# The mobility exponent in backscattering extraction

**The result under comment.** A fully depleted silicon-on-insulator n-channel transistor is held in saturation at fixed gate voltage $V_G$. Its current per width is $I$, its threshold voltage $V_T$, and a prime denotes $d/dT$. With $a=d\ln I/dT$, the ratio of mean free path $\lambda$ to backscattering length $l$ is

$$x_0=\frac{4}{\tfrac12-\Theta}-2,\qquad \Theta=T\left[a+\frac{V_T'}{V_G-V_T}\right],\qquad r_0=\frac{1}{1+x_0}.$$

The subscript 0 marks values obtained with the mobility law $\mu\propto T^{-3/2}$. The comments below locate that law in the derivation and then drop it.

**Comment 1: where the current formula comes from.** Let a particle flux $J^+$ per width enter the channel at the top of the source barrier, and let a fraction $r$ return. Assume that the drain sends no carriers back over the barrier, that the carriers are nondegenerate, and that both streams have the mean one-way speed $v_{\rm th}=\sqrt{2kT/(\pi m)}$ with a fixed mass $m$. The charge density at the barrier top is then $qJ^+(1+r)/v_{\rm th}$. Setting it equal to $C(V_G-V_T)$, with a fixed capacitance per area $C$, and using $I=qJ^+(1-r)$ gives

$$I=C(V_G-V_T)\,v_{\rm th}\,B,\qquad B=\frac{1-r}{1+r}.$$

Take $l$ as the distance over which the barrier falls by $kT$, and assume that carriers scattered beyond it do not return. With $r=l/(l+\lambda)$ and $x=\lambda/l$,

$$r=\frac{1}{1+x},\qquad B=\frac{x}{x+2}.$$

**Comment 2: differentiate before choosing a mobility law.** Define $\beta=-d\ln x/d\ln T$. Since $d\ln B/d\ln x=2/(x+2)$, the logarithmic derivative of the current at fixed $V_G$ is

$$Ta=-\frac{TV_T'}{V_G-V_T}+\frac12-\frac{2\beta}{x+2}.$$

The term $\tfrac12$ comes from $v_{\rm th}$. Solving for $x$ gives

$$x+2=\frac{2\beta}{\tfrac12-\Theta}.$$

The mobility law has not been used so far. It enters through $\beta$.

**Comment 3: where the 4 comes from.** In a field-free slab of length $L\gg\lambda$, a fraction $\lambda/L$ of the incident flux is transmitted and the density at the entrance is $2J^+/v_{\rm th}$. Comparison with Fick's law gives the diffusion coefficient $D=\lambda v_{\rm th}/2$. The Einstein relation $D=(kT/q)\mu$ then yields

$$\lambda=\frac{2kT\mu}{q\,v_{\rm th}}.$$

Let the field magnitude $\mathcal E$ near the barrier top be uniform and independent of temperature, so that $l=kT/(q\mathcal E)$. The factors $kT/q$ cancel:

$$x=\frac{2\mu\mathcal E}{v_{\rm th}}.$$

For $\mu\propto T^{-3/2}$, the mobility contributes $\tfrac32$ to $\beta$ and the thermal speed contributes $\tfrac12$. Hence $\beta=2$, and the numerator is $2\beta=4$. Three quarters of that numerator rest on the mobility law.

**Comment 4: drop the pure power law.** Add a scattering channel with a temperature-independent mobility $\mu_s$. In this model it represents roughness of the film interfaces. Assume that Matthiessen's rule holds, with $\mu_{\rm ph}\propto T^{-3/2}$:

$$\frac1\mu=\frac1{\mu_{\rm ph}}+\frac1{\mu_s},\qquad s=\frac{\mu}{\mu_s}.$$

Here $s$ is the temperature-independent share of the inverse mobility. Differentiation gives

$$-\frac{d\ln\mu}{d\ln T}=\frac32(1-s),\qquad \beta=2-\frac32s.$$

At the same measured $\Theta$, the result of Comment 2 becomes

$$x+2=\left(1-\frac{3s}{4}\right)(x_0+2),\qquad x=x_0-\frac{3s}{4}(x_0+2).$$

The correction is linear in $s$. It is negative for $s>0$, so the pure power law overestimates $x$.

**Comment 5: carry the correction to $r$.** Because $x_0+2=(1+r_0)/r_0$,

$$r=\frac{r_0}{1-\tfrac34s(1+r_0)}=r_0+\frac34s\,r_0(1+r_0)+O(s^2).$$

The pure power law therefore underestimates backscattering.

**Comment 6: two temperatures give a ratio, not a tangent.** Let subscripts 1 and 2 denote the lower and upper temperatures, and set $\tau=T_2/T_1$. The measured ratio of $B$ values is

$$Y=\frac{B_2}{B_1}=\frac{I_2}{I_1}\,\frac{V_G-V_{T1}}{V_G-V_{T2}}\,\tau^{-1/2}.$$

With $\rho=x_2/x_1$, the mobility model gives

$$\frac1\rho=\tau^{1/2}\left[s_1+(1-s_1)\tau^{3/2}\right]=\tau^2-s_1(\tau^2-\tau^{1/2}).$$

Inserting $B=x/(x+2)$ into $Y$ gives $Y(\rho x_1+2)=\rho(x_1+2)$, and therefore

$$x_1+2=\frac{2Y}{1-Y}\left(\frac1\rho-1\right).$$

Let $x_{1,0}$ be the value for $s_1=0$. At fixed $Y$,

$$x_1=x_{1,0}-w\,s_1(x_{1,0}+2),\qquad w=\frac{\tau^2-\tau^{1/2}}{\tau^2-1}.$$

As $\tau\to1$, $w\to\tfrac34$, which recovers Comment 4. For a finite interval, $w$ replaces $\tfrac34$ in the formula for $r$ at $T_1$ as well.

**Comment 7: the size between 300 and 350 K.** Take a model transistor with $V_G=$ 0.9 V and these readings, stipulated as data:

| $T$ (K) | $I$ (A/m) | $V_T$ (V) |
|---:|---:|---:|
| 300 | 800 | 0.3 |
| 350 | 794 | 0.265 |

They give $Y=$ 0.8682 and $w=$ 0.7781. The shares $s_1$ in the next table are assumed, apart from the reference value zero. All entries refer to 300 K.

| $s_1$ | $x_1$ | $r_1$ | $B_1$ |
|---:|---:|---:|---:|
| 0 | 2.76 | 0.266 | 0.580 |
| 0.1 | 2.39 | 0.295 | 0.544 |
| 0.2 | 2.02 | 0.331 | 0.502 |
| 0.3 | 1.65 | 0.378 | 0.452 |

For the assumed share 0.2, the correction to $x_1$ is −0.741, a reduction of 26.8 percent. The coefficient $r_1$ rises from 0.266 to 0.331. At 350 K, where $x_2=\rho x_1$, the corresponding change is from 0.330 to 0.393. These are results of the model with its assumed share.

**Comment 8: check the slope formula at the midpoint.** Replace $a$ and $V_T'$ by the finite-difference slopes, and evaluate the formula at 325 K with the mean threshold voltage. This gives $x_0=$ 2.36. The assumed share 0.2 at 300 K becomes 0.181 at the midpoint, and Comment 4 gives $x=$ 1.77. Carrying the two-temperature values to the midpoint gives 2.35 and 1.76, respectively. Each pair agrees to within 1 percent, so replacing the tangent by a chord does not account for the correction found here.

**Comment 9: the two currents do not determine $s_1$.** The ratio $Y$ supplies one equation for the two unknowns $x_1$ and $s_1$. Positive $x_1$ requires

$$s_1<\frac{x_{1,0}}{w(x_{1,0}+2)}.$$

For these readings the bound is 0.745. Each nonnegative share below it gives a positive $x_1$ that reproduces the same $Y$. An independent value of $\mu(T_2)/\mu(T_1)$ removes the ambiguity, because $\rho=\tau^{-1/2}\mu(T_2)/\mu(T_1)$ then follows without an assumed share.

The plot below shows the backscattering coefficients at $T_1=$ 300 K and $T_2=$ 350 K against the assumed share $s_1$, with the readings of Comment 7 held fixed. Both rise ever more steeply toward 1 as $s_1$ approaches the bound 0.745, while the horizontal line marks the value 0.266 that the pure power law gives at $T_1$.

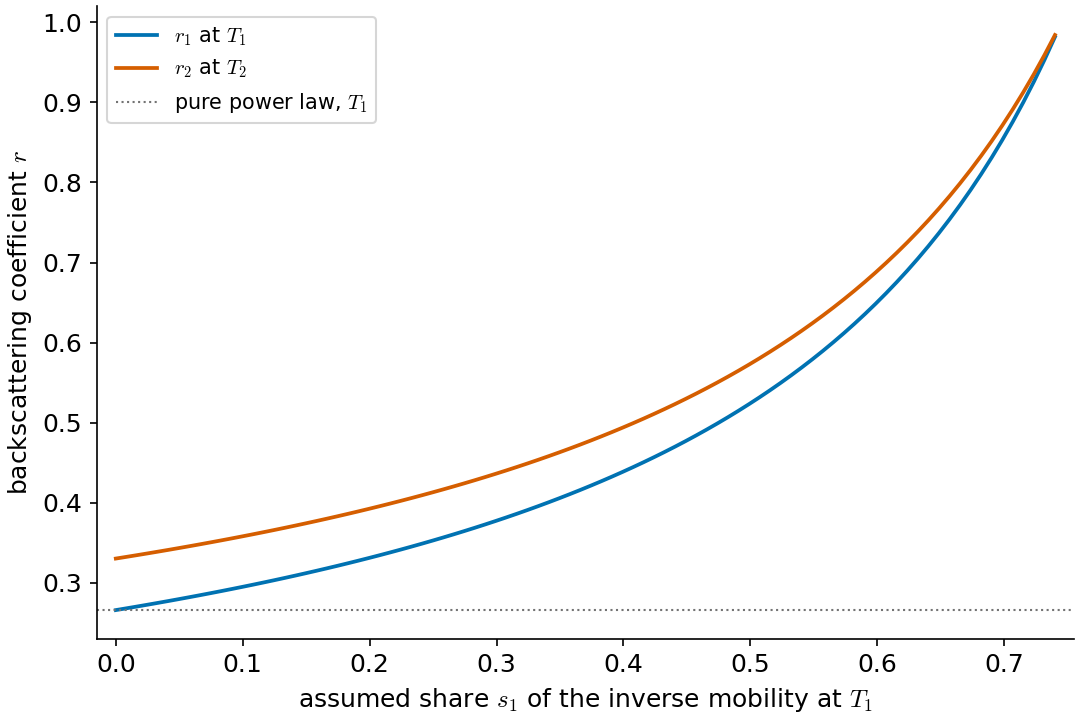

